# Meandering of a confined step: from the transfer integral to a Schrödinger equation

## Premises

I describe a crystal step that runs on average along $x$ by its transverse displacements $\phi_i$ at the positions $x_i=ia$, with $i=1,\dots,N$. Each $\phi_i$ is a continuous real variable. I close the step into a ring, $\phi_{N+1}=\phi_1$, of length $L=Na$, and give it the energy

$$H=\sum_{i=1}^{N}a\left[\frac c2\left(\frac{\phi_{i+1}-\phi_i}{a}\right)^2+V(\phi_i)\right].\tag{1}$$

The stiffness $c>0$ and the potential $V$ are energies per length, and the difference quotient is the lattice form of $d\phi/dx$. I make four further assumptions.

1. The step is classical and in equilibrium at temperature $T$, with $\beta=1/k_BT$.
2. The potential is smooth and confining. It grows at least as a positive power of $|\phi|$, while it and its derivatives are bounded by polynomials.
3. The step is long: I take $N\to\infty$ first.
4. The field varies slowly from site to site. I implement this by expanding in $a$ at fixed $c$, $V$ and $T$, and I state the resulting condition in Step 4.

To make the configurational partition function dimensionless I measure each displacement in a fixed reference length $\ell$:

$$Z=\int\prod_{i=1}^N\frac{d\phi_i}{\ell}\;e^{-\beta H}.$$

I want the free energy per length $f=-(k_BT/L)\ln Z$, the distribution $P(\phi)$ of the displacement at one site, and the correlation length $\xi$ along the step.

## Step 1: the partition function as a trace

I share each site's potential energy equally between its two bonds and abbreviate

$$\tau=\frac{a}{k_BT},\qquad s^2=\frac{a\,k_BT}{c}.$$

The Boltzmann weight, including the factors $1/\ell$, is then the product over bonds of the symmetric kernel

$$M(\phi,\phi')=\frac1\ell\,\exp\left[-\frac{\tau V(\phi)}{2}-\frac12\left(\frac{\phi-\phi'}{s}\right)^2-\frac{\tau V(\phi')}{2}\right].\tag{2}$$

I define the transfer operator by $(\hat Mg)(\phi)=\int M(\phi,\phi')g(\phi')\,d\phi'$. Integrating over a site joins two neighbouring kernels into an operator product, and the last integration closes the ring. Hence

$$Z=\operatorname{Tr}\hat M^N.$$

## Step 2: the Gaussian factor as an operator

The middle factor of (2) is a convolution, so I evaluate it on a plane wave. Completing the square gives

$$\int_{-\infty}^{\infty}e^{-\frac12(\phi-\phi')^2/s^2}\,e^{ip\phi'}\,d\phi'=\sqrt{2\pi}\,s\;e^{-s^2p^2/2}\,e^{ip\phi}.$$

On the same wave, $p^2$ is the eigenvalue of $-d^2/d\phi^2$. Since $s^2/2=\tau(k_BT)^2/2c$, the convolution equals $\sqrt{2\pi}\,s\,e^{-\tau\hat K}$, where

$$\hat K=-\frac{(k_BT)^2}{2c}\frac{d^2}{d\phi^2}.$$

By Fourier's theorem this holds for every square-integrable function. Without any expansion in $a$, I therefore have

$$\hat M=\frac{\sqrt{2\pi}\,s}{\ell}\;e^{-\tau V/2}\,e^{-\tau\hat K}\,e^{-\tau V/2}.\tag{3}$$

## Step 3: thermal averages from the spectrum

The Fourier multiplier $e^{-s^2p^2/2}$ is positive, so (3) is a positive operator. Its trace, $\ell^{-1}\int e^{-\tau V}d\phi$, is finite because the potential grows at least as a positive power of $|\phi|$. It thus has discrete positive eigenvalues $\lambda_n$ and a complete set of real orthonormal eigenfunctions $u_n$. The kernel is also positive at every point, so Jentzsch's theorem, the Perron–Frobenius theorem for integral operators, makes the largest eigenvalue simple: $\lambda_0>\lambda_1\ge\lambda_2\ge\dots$

In $Z=\sum_n\lambda_n^N$ the first term dominates as $N\to\infty$, which gives

$$f=-\frac{k_BT}{a}\ln\lambda_0.\tag{4}$$

For the distribution at one site I leave that site's integration undone. What remains is the diagonal of the kernel of $\hat M^N$:

$$P(\phi)=\frac1Z\sum_n\lambda_n^N\,u_n(\phi)^2\;\longrightarrow\;u_0(\phi)^2.\tag{5}$$

For two sites $m\ge0$ bonds apart I insert the displacement twice:

$$\langle\phi_i\phi_{i+m}\rangle=\frac1Z\operatorname{Tr}\left(\phi\,\hat M^m\,\phi\,\hat M^{N-m}\right).$$

At fixed $m$ and $N\to\infty$, the operator $\hat M^{N-m}/Z$ tends to $\lambda_0^{-m}$ times the projector on $u_0$. I expand $\hat M^m$ in its eigenfunctions and note that the term $n=0$ is $\langle\phi\rangle^2$. The connected correlation function is then

$$C(ma)=\langle\phi_i\phi_{i+m}\rangle-\langle\phi\rangle^2=\sum_{n\ge1}\langle u_0|\phi|u_n\rangle^2\left(\frac{\lambda_n}{\lambda_0}\right)^m.\tag{6}$$

## Step 4: the limit of slow variation

I now merge the three exponentials in (3). The symmetric Baker–Campbell–Hausdorff expansion reads

$$e^{X/2}e^Ye^{X/2}=\exp\left(X+Y+\tfrac1{12}[Y,[Y,X]]-\tfrac1{24}[X,[X,Y]]+\dots\right).$$

Even orders are absent, because reversing the signs of $X$ and $Y$ inverts the product. With $X=-\tau V$ and $Y=-\tau\hat K$ the product becomes $e^{-\tau\hat h_a}$, where, as a formal series in $a$,

$$\hat h_a=\hat K+V+\tau^2\left(\tfrac1{12}[\hat K,[\hat K,V]]-\tfrac1{24}[V,[V,\hat K]]\right)+O(a^4).$$

At leading order the eigenfunctions of $\hat M$ are those of $\hat h=\hat K+V$:

$$\boxed{\left[-\frac{(k_BT)^2}{2c}\frac{d^2}{d\phi^2}+V(\phi)\right]\psi_n=e_n\psi_n}\tag{7}$$

This is a Schrödinger equation in which $k_BT$ takes the place of $\hbar$ and $c$ that of the mass. The eigenvalues $e_n$ are energies per length. For a confining potential, Sturm's oscillation theorem says that they are simple, $e_0<e_1<\dots$, and that $\psi_n$ has $n$ nodes. I take the $\psi_n$ real and normalised.

To find the condition for dropping the $\tau^2$ term, I treat it in first-order perturbation theory. Substituting $\hat K=\hat h-V$ in the outer commutator gives

$$[\hat K,[\hat K,V]]=[\hat h,[\hat K,V]]+[V,[V,\hat K]].$$

A commutator with $\hat h$ has zero expectation value in an eigenstate of $\hat h$. The two double commutators therefore have equal expectation values, and their coefficients combine to $\tfrac1{12}-\tfrac1{24}=\tfrac1{24}$. Direct differentiation gives

$$[V,\hat K]=\frac{(k_BT)^2}{c}\left(\frac{V''}{2}+V'\frac{d}{d\phi}\right),\qquad[V,[V,\hat K]]=-\frac{(k_BT)^2}{c}\,V'^2.$$

Using $\tau k_BT=a$, I obtain $u_n=\psi_n+O(a^2)$ and

$$\lambda_n=\frac{\sqrt{2\pi}\,s}{\ell}\,e^{-\tau\left[e_n+\delta_n+O(a^4)\right]},\qquad\delta_n=-\frac{a^2}{24c}\langle\psi_n|V'^2|\psi_n\rangle.\tag{8}$$

I can now state assumption 4 quantitatively: $|\delta_n|\ll e_1-e_0$ for the levels that I use.

## Step 5: free energy, distribution and correlation length

I drop $\delta_n$ and insert (8) into (4) and (5):

$$\boxed{f=e_0-\frac{k_BT}{2a}\ln\frac{2\pi a\,k_BT}{c\,\ell^2},\qquad P(\phi)=\psi_0(\phi)^2}\tag{9}$$

For an open chain with $V=0$ and one end held, each bond integrates to $\sqrt{2\pi}\,s/\ell$, which reproduces the logarithmic term. That term is thus the free energy per length of a free step. The remainder $e_0$ is the cost of confinement, and it does not depend on $\ell$.

The prefactor in (8) cancels from the ratios in (6). With $x=ma$,

$$C(x)=\sum_{n\ge1}\langle\psi_0|\phi|\psi_n\rangle^2\,e^{-(e_n-e_0)|x|/k_BT}.\tag{10}$$

The term $n=1$ decays most slowly, and I have to show that its weight is not zero. Let $\phi_*$ be the single node of $\psi_1$. Orthogonality allows me to write

$$\langle\psi_0|\phi|\psi_1\rangle=\int(\phi-\phi_*)\,\psi_0\psi_1\,d\phi.$$

The factors $\phi-\phi_*$ and $\psi_1$ change sign at the same point, and $\psi_0$ has no node. The integrand therefore keeps one sign and the integral cannot vanish. At large distance $C(x)\propto e^{-|x|/\xi}$, with

$$\boxed{\xi=\frac{k_BT}{e_1-e_0}}\tag{11}$$

## Step 6: the harmonic well

I take $V=\kappa\phi^2/2$ and set $q=\sqrt{\kappa/c}$. Equation (7) is then the harmonic oscillator with $q$ in place of the frequency:

$$e_n=k_BT\,q\left(n+\tfrac12\right),\qquad\psi_0\propto e^{-\phi^2/4\sigma^2},\qquad\psi_1\propto\phi\,\psi_0,\qquad\sigma^2=\frac{k_BT}{2\sqrt{c\kappa}}.$$

By (9), $P$ is a Gaussian of variance $\sigma^2$. Since $\phi\psi_0$ is proportional to $\psi_1$, a single term survives in (10):

$$C(x)=\sigma^2e^{-|x|/\xi},\qquad\xi=\frac1q=\sqrt{\frac c\kappa}.\tag{12}$$

The mean-square meander $\langle[\phi(x)-\phi(0)]^2\rangle=2[\sigma^2-C(x)]$ grows as $k_BT|x|/c$ for $|x|\ll\xi$ and saturates at $2\sigma^2$. At $x=a$ the linear law gives $s^2$, so $s$ is the root-mean-square difference between neighbouring sites at leading order.

The oscillator's virial theorem, $\langle V\rangle=e_n/2$, gives $\langle V'^2\rangle=\kappa e_n$. Equation (8) then yields $\delta_n=-(aq)^2e_n/24$. The lowest levels thus meet assumption 4 when $a\ll\xi$. Because $s^2/\sigma^2=2a/\xi$, neighbouring displacements then differ by much less than the width of the distribution.

## Step 7: a check at finite spacing

For the harmonic well I can also evaluate $Z$ without the transfer operator. I define $\theta>0$ by $2\cosh\theta=2+(aq)^2$, that is, $\theta=2\operatorname{arsinh}(aq/2)$. A unitary Fourier transformation to modes $\tilde\phi_k$, with $k$ a multiple of $2\pi/N$, turns (1) into

$$\beta H=\frac12\,\frac{1}{s^2}\sum_k(2\cosh\theta-2\cos k)\,|\tilde\phi_k|^2.$$

Each mode is Gaussian. For $N\to\infty$ the mode sums for $\ln Z$ and $C$ become the integrals

$$\int_{-\pi}^{\pi}\frac{dk}{2\pi}\ln(2\cosh\theta-2\cos k)=\theta,\qquad\int_{-\pi}^{\pi}\frac{dk}{2\pi}\,\frac{\cos km}{2\cosh\theta-2\cos k}=\frac{e^{-\theta|m|}}{2\sinh\theta}.$$

Marking the lattice quantities with a subscript $a$, I find

$$f_a=\frac{k_BT\,\theta}{2a}-\frac{k_BT}{2a}\ln\frac{2\pi s^2}{\ell^2},\qquad\xi_a=\frac a\theta,\qquad\sigma_a^2=\frac{s^2}{2\sinh\theta}=\frac{\sigma^2}{\sqrt{1+(aq)^2/4}}.\tag{13}$$

In the expansion $\theta=aq-(aq)^3/24+\dots$, the first term reproduces (9) and (12). The second reproduces the shifts $\delta_0$ and $\delta_1-\delta_0$ predicted by (8).

## Numerical illustration

I take a model step on a vicinal semiconductor surface at $T$ = 900 K, and represent its confinement between its neighbours by the harmonic well. The assumed parameters are $a$ = 0.4 nm, $c$ = 0.3 eV/nm and $\kappa$ = 2 meV/nm³, so the results belong to this model. I choose $\ell=a$.

With $k_BT$ = 77.6 meV, the two lowest levels of (7) are $e_0$ = 3.17 meV/nm and $e_1$ = 9.50 meV/nm. The site-to-site difference is $s$ = 0.322 nm. The expansion parameter is $a/\xi$ = 0.0327, which satisfies assumption 4.

| Quantity | From the Schrödinger equation | From the lattice solution (13) |
|---|---|---|
| Cost of confinement (meV/nm) | 3.16621 | 3.16607 |
| Free energy per length (meV/nm) | -132.6911 | -132.6913 |
| Root-mean-square displacement (nm) | 1.25822 | 1.25813 |
| Correlation length (nm) | 12.2474 | 12.2480 |

The lattice correlation length exceeds the Schrödinger value by 0.00444 %, and the leading correction $(aq)^2/24$ predicts 0.00444 %.

I also diagonalise the kernel (2) directly, on a grid of 71 displacements centred on zero and spaced by 0.3 nm. Equation (4) then gives $f$ = -132.6913 meV/nm, and the two largest eigenvalues give $a/\ln(\lambda_0/\lambda_1)$ = 12.2480 nm, both in agreement with (13).

Compared with the Schrödinger equation, the lattice solution (13) gives a longer correlation length, a smaller root-mean-square displacement and a lower cost of confinement. I plot the three ratios, which depend only on $a/\xi=aq$, together with the leading approximation $1+(aq)^2/24$ to $\xi_a/\xi$. The model step, at $a/\xi$ = 0.0327, lies well inside the range where all three are close to one, and even at $a=\xi$ the largest deviation, that of $\sigma_a$, is only 5.4 %.

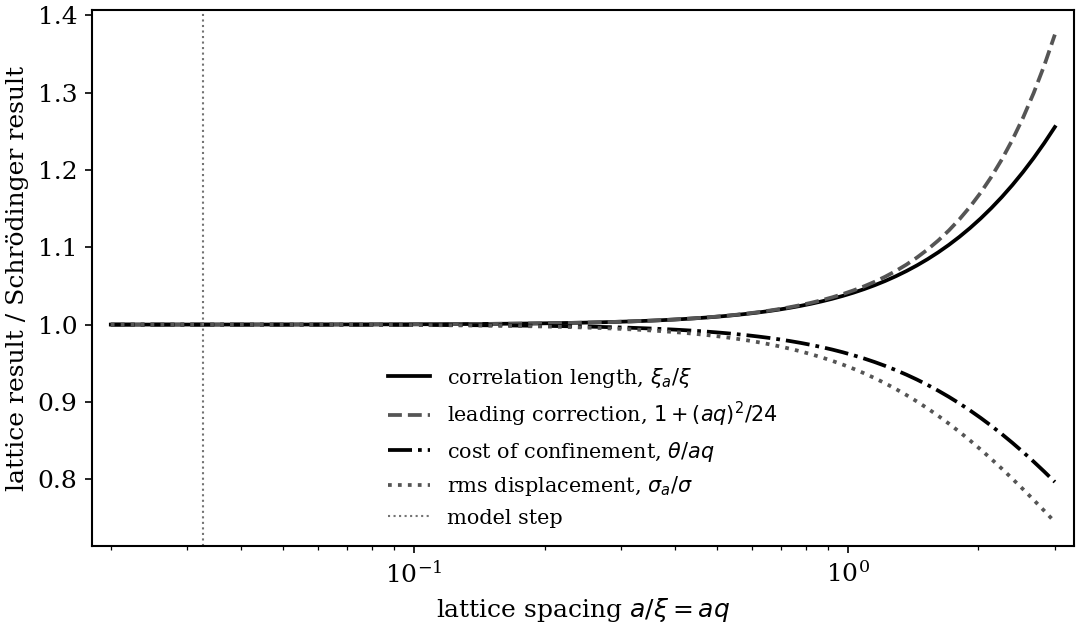

The model step thus meanders with a root-mean-square displacement of 1.26 nm, and its displacements decorrelate over 12.2 nm, or about 31 lattice spacings.